The worst power map under a flux cap

Statement. A thick die of thermal conductivity k is heated at its top surface with total power P > 0, and the local flux nowhere exceeds qmax. Over all such power maps, the largest possible peak temperature rise is

  θmax = √(P·qmax/π) / k.

It is reached by a uniform disc at flux qmax, and the hot point is the centre of the disc. The notes below supply the premises and the proof, phrase by phrase.

Note 1. On “thick die”: what is assumed

The die fills the half-space z ≥ 0, and k is a constant. Heat enters at the plane z = 0 with flux q(x, y) into the die, and no heat crosses that plane where q = 0. The state is steady. The rise θ is the temperature minus the temperature far away, so θ → 0 at large distance.

A power map is admissible if
  0 ≤ q ≤ qmax,
  ∫ q dA = P,
  q = 0 outside some bounded region, which may differ from map to map.

“Peak rise” means the least upper bound of θ over the die.

A map may jump at the edge of a heated block, so the heat balance is stated in integral form. For every smooth function φ that vanishes outside a bounded region (φ need not vanish on z = 0),

  k ∫ ∇θ·∇φ dV = ∫ q φ dA,  (A)

with the first integral over z > 0 and the second over z = 0. Where θ is smooth up to the surface, integration by parts turns (A) into ∇²θ = 0 inside and −k ∂θ/∂z = q on the surface.

Note 2. On the factor 2π in the point-source field

For unit power entering at one surface point, take G = 1/(2πk r), with r the distance from that point. G is harmonic for r > 0, and ∂G/∂z = 0 on the rest of the plane z = 0. Cut out a small hemisphere of radius ε and apply the divergence theorem to φ∇G outside it. The plane contributes nothing. On the hemisphere the normal pointing out of the remaining region is −r̂, so the normal derivative of G is +1/(2πk ε²). The hemisphere has area 2πε². Hence

  k ∫ (r > ε) ∇G·∇φ dV = average of φ over the hemisphere → φ(source) as ε → 0.

The left side converges because |∇G| grows as 1/r², which is integrable in three dimensions. The hemisphere carries all the heat, which is why 2π stands where a source inside an unbounded solid would have 4π.

Note 3. On “by superposition”

Multiply the last result by q and integrate over the sources. The order of integration may be exchanged, since q is bounded and of bounded extent and ∇G is locally integrable. So

  θ(r₀) = (1/(2πk)) ∫ q(r′) / |r₀ − r′| dA′  (B)

satisfies (A). If the map lies within radius b of the origin, then at distance R > b from the origin θ ≤ P/(2πk(R − b)), which tends to zero as required.

No second solution exists. Let w be the difference of two solutions, each with a locally integrable gradient. Then ∫ ∇w·∇φ dV = 0 for every φ. Extend w to z < 0 as an even function of z. For a test function ψ on all space, the integral of ∇w·∇ψ equals the half-space integral with φ = ψ(x, y, z) + ψ(x, y, −z), which is zero. By Weyl's lemma the extended w is harmonic everywhere. It tends to zero at infinity, so the maximum principle gives w = 0.

Note 4. On looking for the peak at the surface

Let a point at depth z lie below the surface point S, and let ρ be the distance along the surface from S to a source. Since 1/√(ρ² + z²) ≤ 1/ρ, formula (B) gives a rise at depth z no larger than the rise at S. A bound that holds at every surface point therefore holds throughout the die.

The peak is also attained. Replace 1/r in (B) by the smaller of 1/r and 1/ε. The result is continuous in r₀, and it differs from θ by at most

  (qmax/(2πk)) ∫ (ρ < ε) (1/ρ − 1/ε) dA = qmax ε/(2k).

This error vanishes with ε uniformly in r₀, so θ is continuous. It is positive and tends to zero at infinity, so it has a greatest value, and by the first paragraph that value occurs at a surface point.

Note 5. On “clearly the power should be packed around the hot point”

Fix any surface point as the origin and let ρ be the distance from it along the surface. Define a radius a by

  π a² qmax = P,

and let q* equal qmax for ρ < a and zero for ρ > a. This map is admissible. Let q be any other admissible map, and consider the product

  (q* − q)·(1/ρ − 1/a).

For ρ < a the first factor is qmax − q ≥ 0 and the second is positive. For ρ > a the first factor is −q ≤ 0 and the second is negative. The product is nowhere negative. Integrate it over the plane:

  ∫ (q* − q)/ρ dA ≥ (1/a) ∫ (q* − q) dA = (P − P)/a = 0.

The integrals converge because 1/ρ is integrable at the origin of a plane and both maps are bounded and of bounded extent. Dividing by 2πk shows that the rise at the origin under q is at most that under q*. No symmetry of q was assumed. The constant 1/a is what makes the equal-power condition enter.

Note 6. On the value at the centre

In polar coordinates dA = 2πρ dρ for the disc, and the factor ρ cancels the singularity:

  θ*(0) = (1/(2πk)) ∫₀ᵃ (qmax/ρ) 2πρ dρ = qmax a/k.

With a = √(P/(π qmax)) this becomes

  θ*(0) = √(P·qmax/π) / k.

The same integral at depth z on the axis tests the prefactor:

  θ*(0, z) = (qmax/k)·(√(a² + z²) − z).

Its slope at z = 0 is −qmax/k, so the flux into the die at the centre is qmax, as prescribed.

Note 7. On the two maximisations, over maps and over points

Note 5 fixed the point first and then varied the map. The bound does not depend on the point, because the half-space looks the same from every surface point. Hence no admissible map exceeds θmax at any surface point, and by Note 4 none exceeds it anywhere. The disc reaches θmax at its centre, so the centre is a peak of the disc's own field and the bound is the largest possible peak rise.

Note 8. On whether another map can tie

The inequality of Note 5 can be written as an equation for the shortfall at the chosen point:

  θ*(0) − θ(0) = (1/(2πk)) ∫ |q* − q|·|1/ρ − 1/a| dA.  (C)

The second factor vanishes on the circle ρ = a alone, which has no area. A zero shortfall thus forces q = q* except on a set of zero area. By Note 4 every map attains its peak at some surface point, so a map whose peak equals θmax is the full-flux disc around that point.

As a test of (C), take a cone, q = qmax(1 − ρ/b) for ρ < b and zero beyond. Its power is π b² qmax/3, so equal power requires b = √3 a. Its central rise is qmax b/(2k), which is √3/2 times that of the disc. Formula (C) gives the same shortfall, (1 − √3/2) qmax a/k.

Note 9. On why a cap is needed, and on “total power P”

At fixed P the bound grows as √qmax. Without a cap the peak rise has no upper limit, since ever smaller discs carry the same power. At fixed qmax the bound grows as √P, so it also covers every map whose total power is at most P.

Note 10. On a die of finite thickness

Let a laterally unbounded die have thickness H, with its base held at the reference temperature. Let θ_H be its rise under the same map, continuous up to the base and tending to zero sideways. The difference u = θ − θ_H has no flux at the top, so its even extension is harmonic for |z| < H, as in Note 3. At z = ±H it equals θ ≥ 0, and it tends to zero sideways. The minimum principle gives u ≥ 0, hence θ_H ≤ θ ≤ θmax. For such a die the formula remains an upper bound.

Note 11. On rectangular blocks

A uniform rectangle of length L and width W splits into eight right triangles that meet at its centre. A triangle with adjacent leg d and opposite leg l contributes to ∫ dA/ρ the amount

  ∫ (d/cos φ) dφ from 0 to arctan(l/d) = d·arsinh(l/d).

Four triangles have d = W/2, l = L/2, and four have these legs exchanged. At flux qmax the central rise is therefore

  θrect = (qmax/(πk))·[W arsinh(L/W) + L arsinh(W/L)].

This is the rectangle's peak. Along any line parallel to a side, the kernel is even about the observation point and falls with distance, so its integral over an interval of fixed length is largest when the interval is centred on that point. Applying this to each direction in turn puts the hottest point at the centre.

Note 12. On a current-density limit: a GaAs amplifier block

Consider a model GaAs amplifier block on a half-space die, with an assumed constant conductivity k = 45 W/(m K). The block runs without a signal, and all its electrical power becomes heat at the surface. Every current path drops the same voltage V = 5 V. If J is the current per unit surface area, then q = J·V, and a limit Jmax on J is a flux cap qmax = Jmax·V. With total current I the power is P = I·V, and the bound becomes

  θmax = V √(I·Jmax/π) / k.

Take I = 0.2 A and Jmax = 1000 A/cm². Then P = 1 W and qmax = 5000 W/cm². The worst layout is a disc of radius a = 79.8 µm, and its peak rise is

  θmax = 88.7 K.

A rectangle with the same current, at the same limit, and with L/W = 4 measures 283 µm by 70.7 µm. Note 11 gives it a peak rise of 77.1 K, which is 13.0 percent below the bound. Within this model, no arrangement of the block that respects the current-density limit and carries this total current can exceed 88.7 K.

L/W, the aspect ratio of the rectangle, runs along the horizontal axis of the plot, while I = 0.2 A, Jmax = 1000 A/cm², V = 5 V and k = 45 W/(m K) stay fixed. The peak rise of the rectangle falls steadily as the block is drawn out, and it stays below the bound throughout. A square comes within 0.55 percent of the bound, so only a clearly elongated block runs much cooler than the worst case.

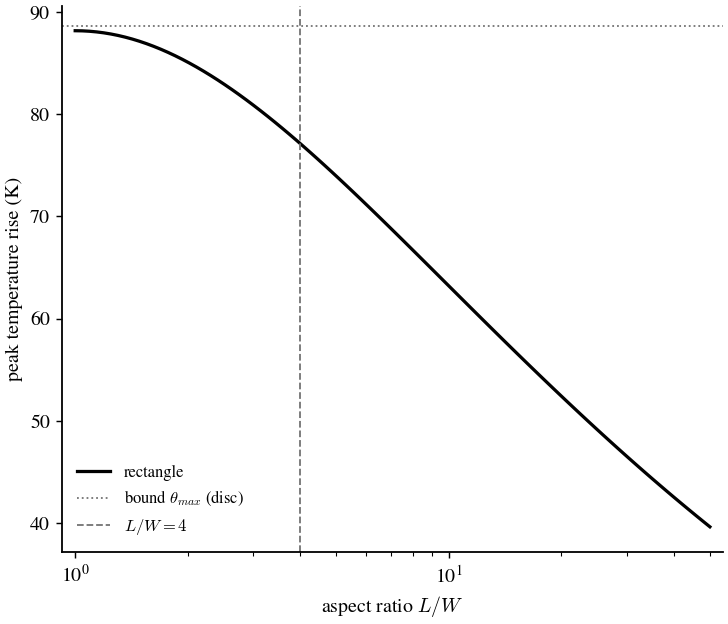

